# Stiffness of a carbon–gold bond from its thermal conductance

## Problem

A gold contact on a carbon channel is modelled as two harmonic solids joined by one van der Waals bond, a spring of energy $\tfrac12k(u_1-u_2)^2$. Here $u_j$ is the displacement of end atom $j$ along the bond. Atom 1 is carbon, of mass $m_1$ = 12 amu, and atom 2 is gold, of mass $m_2$ = 197 amu. Without the bond, each end atom has the assumed local vibrational density

$$\rho_j(\omega)=\frac{16\,\omega^2\sqrt{\omega_j^2-\omega^2}}{\pi\,\omega_j^4},\qquad 0\le\omega\le\omega_j,$$

which vanishes above the cutoff $\omega_j$. Frequencies are angular, and $\int_0^\infty\rho_j\,d\omega=1$.

The following values, made for this exercise, stand for the output of a classical calculation at $T$ = 300 K. Their errors are independent; masses and temperature carry none.

| Quantity | Value | Relative standard deviation |
|---|---|---|
| Mean square displacement $s_1$ of carbon, without the bond | 0.0069 Å² | $\sigma_s$ = 3 % |
| Mean square displacement $s_2$ of gold, without the bond | 0.0092 Å² | $\sigma_s$ = 3 % |
| Conductance $G_a$ with stiffness $k$ | 4.42 × 10⁻¹⁵ W/K | $\sigma_G$ = 4 % |
| Conductance $G_b$ with stiffness $k/2$ | 1.15 × 10⁻¹⁵ W/K | $\sigma_G$ = 4 % |

(a) Derive the conductance of a weak bond.

(b) Test its scaling with stiffness, and infer $\omega_1$, $\omega_2$ and $k$.

(c) Carry the errors of the data through to the parameters.

(d) Find the bias caused by the weak-bond limit.

## Solution

### (a) The quadratic law

With time dependence $e^{-i\omega t}$, the displacement of an unbonded end atom per unit force is

$$g_j(\omega)=\frac1{m_j}\int_0^\infty\frac{\rho_j(\omega')\,d\omega'}{\omega'^2-(\omega+i0)^2},\qquad \operatorname{Im}g_j=\frac{\pi\rho_j}{2m_j\omega}.$$

Let $u_j^0$ be its thermal motion at temperature $T_j$. By equipartition its mean square is $\int_0^\infty S_j\,d\omega$, with

$$S_j=\frac{k_BT_j\,\rho_j}{m_j\omega^2}=\frac{2k_BT_j}{\pi\omega}\operatorname{Im}g_j .$$

The bond force $f=k(u_1-u_2)$ changes the displacements to $u_1=u_1^0-g_1f$ and $u_2=u_2^0+g_2f$. Hence

$$f=\frac{k\,(u_1^0-u_2^0)}{D},\qquad D=1+k(g_1+g_2).$$

A force that has spectrum $S_f$ and is uncorrelated with $u_j^0$ feeds solid $j$ the power $\int_0^\infty\omega\operatorname{Im}g_j\,S_f\,d\omega$. The motions $u_1^0$ and $u_2^0$ are uncorrelated, so this applies to solid 2 and the part of the bond force driven by $u_1^0$, for which $S_f=k^2S_1/|D|^2$. The reverse flow follows by exchanging the labels, and the net flow is $G\,(T_1-T_2)$, with

$$G=\frac{2k_Bk^2}{\pi}\int_0^\infty\frac{\operatorname{Im}g_1\operatorname{Im}g_2}{|D|^2}\,d\omega. \tag{1}$$

For a weak bond, meaning $k|g_1+g_2|\ll1$ wherever both densities are nonzero, $D\to1$ and

$$G=Ak^2,\qquad A=\frac{\pi k_B}{2m_1m_2}\int_0^\infty\frac{\rho_1\rho_2}{\omega^2}\,d\omega. \tag{2}$$

### (b) Inversion

A power law $G\propto k^n$ through the two conductances has

$$n=\frac{\ln(G_a/G_b)}{\ln2},\qquad \sigma_n=\frac{\sqrt2\,\sigma_G}{\ln2}.$$

The data give $n$ = 1.94 ± 0.08, within one standard deviation of 2.

For the assumed density, the response inside the band is

$$g_j=\frac{e^{2i\theta_j}}{K_j},\qquad \sin\theta_j=\frac{\omega}{\omega_j},\qquad K_j=\frac{m_j\omega_j^2}{4}, \tag{3}$$

with $0\le\theta_j\le\pi/2$. Integrating $S_j$ gives $s_j=k_BT\,g_j(0)=k_BT/K_j$, so

$$\omega_j=2\sqrt{\frac{k_BT}{m_js_j}}.$$

The static stiffnesses are $K_1$ = 60.0 N/m and $K_2$ = 45.0 N/m. The model's cutoffs are **$\omega_1$ = 1.10 × 10¹⁴ s⁻¹** and **$\omega_2$ = 2.35 × 10¹³ s⁻¹**.

Their ratio $r=\omega_2/\omega_1$ = 0.214 is below one, so the integral in (2) ends at $\omega_2$. Substituting $x=\omega/\omega_2$ gives

$$A=\frac{8k_BJ(r)}{m_1m_2\omega_1^3},\qquad J(r)=\frac{16}{\pi}\int_0^1x^2\sqrt{1-x^2}\sqrt{1-r^2x^2}\,dx .$$

Here $J$ = 0.988 and $A$ = 1.27 × 10⁻¹⁴ W m² K⁻¹ N⁻².

By (2), $\ln G_a$ and $\ln4G_b$ both estimate $\ln Ak^2$, with equal errors. Least squares takes their mean, so

$$k=\frac{(4G_aG_b)^{1/4}}{\sqrt A}, \tag{4}$$

and the model's bond stiffness is **$k$ = 0.597 N/m**.

### (c) Propagation of errors

Errors are carried to first order. Since $\delta\ln\omega_j=-\tfrac12\,\delta\ln s_j$, each cutoff has the relative error $\sigma_s/2$ = 1.5 %, and $\delta\ln r=\tfrac12(\delta\ln s_1-\delta\ln s_2)$. Define

$$\eta=-\frac{d\ln J}{d\ln r}=\frac{16r^2}{\pi J}\int_0^1\frac{x^4\sqrt{1-x^2}}{\sqrt{1-r^2x^2}}\,dx,$$

which equals 0.0234. Then $\delta\ln A=-3\,\delta\ln\omega_1-\eta\,\delta\ln r$, and (4) yields

$$\delta\ln k=\frac{\delta\ln G_a+\delta\ln G_b}{4}-\frac{3-\eta}{4}\,\delta\ln s_1-\frac{\eta}{4}\,\delta\ln s_2 .$$

Independent errors add in quadrature, so the relative error $\sigma_k$ of the stiffness obeys

$$\sigma_k^2=\frac{\sigma_G^2}{8}+\frac{(3-\eta)^2+\eta^2}{16}\,\sigma_s^2 .$$

This gives $\sigma_k$ = 2.6 %, or **$k$ = (0.597 ± 0.016) N/m**.

The carbon displacement supplies 71 % of the variance. The gold displacement enters $\delta\ln k$ with $\eta/(3-\eta)$ times the carbon weight, a factor below one hundredth at the inferred $r$. As $k$ and $\omega_1$ both depend on $s_1$, their errors are correlated, with coefficient $(3-\eta)\sigma_s/(4\sigma_k)$ = 0.84.

### (d) Bias of the weak-bond limit

By (3), $|g_j|=1/K_j$ throughout the common band. The triangle inequality gives $1-\varepsilon\le|D|\le1+\varepsilon$, where $\varepsilon=k(1/K_1+1/K_2)$. The integrand of (1) is non-negative, so for $\varepsilon<1$

$$\frac1{(1+\varepsilon)^2}\le\frac{G}{Ak^2}\le\frac1{(1-\varepsilon)^2}.$$

The inferred parameters give $\varepsilon$ = 0.023, which confines this ratio to the range from 0.955 to 1.048.

To find the bias itself, insert (3) into (1) and solve numerically for the stiffness at which $G(k)\,G(k/2)=G_aG_b$. The root is 0.601 N/m, higher than the estimate (4) by 0.72 %. At this root, (1) predicts the two-point exponent $n$ = 1.99, also within one standard deviation of the value from the data. The quadratic law thus underestimates the stiffness by less than a third of its standard deviation.

The full conductance (1) bends away from the quadratic law (2) as the stiffness approaches 26 N/m, where $\varepsilon=1$, and levels off for stiffer bonds. Both are plotted against $k$ with the cutoffs held at the inferred $\omega_1$ = 1.10 × 10¹⁴ s⁻¹ and $\omega_2$ = 2.35 × 10¹³ s⁻¹. The data $G_a$ and $G_b$, placed at the estimate $k$ = 0.597 N/m and at half of it, lie far below the bend, where the two curves nearly coincide.

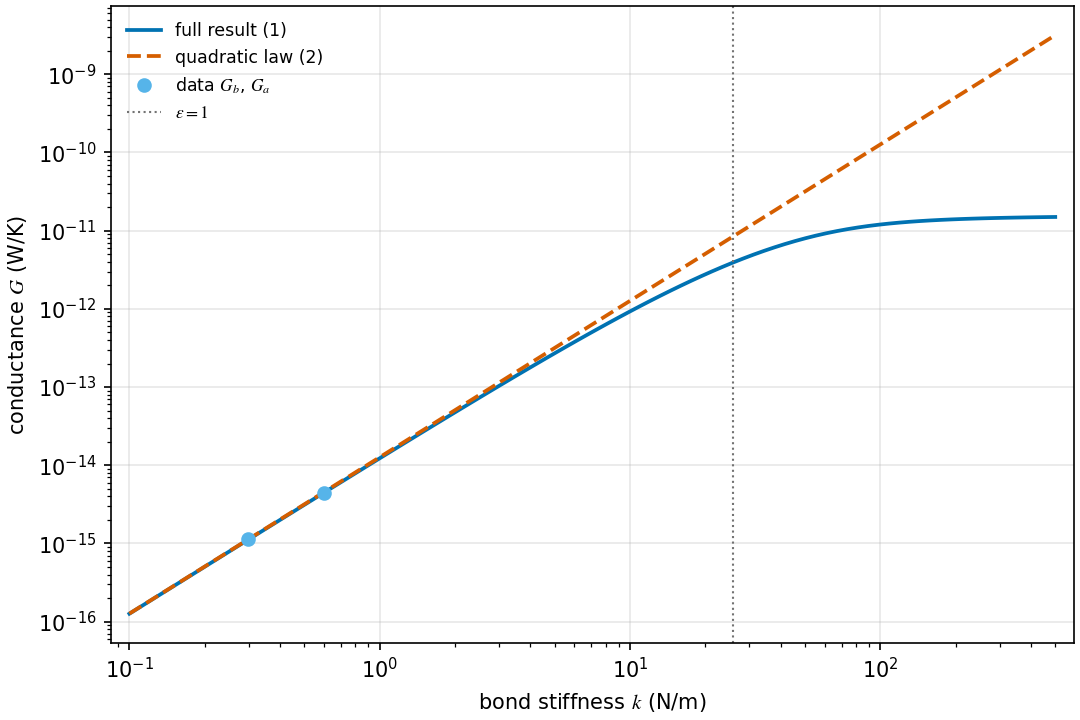

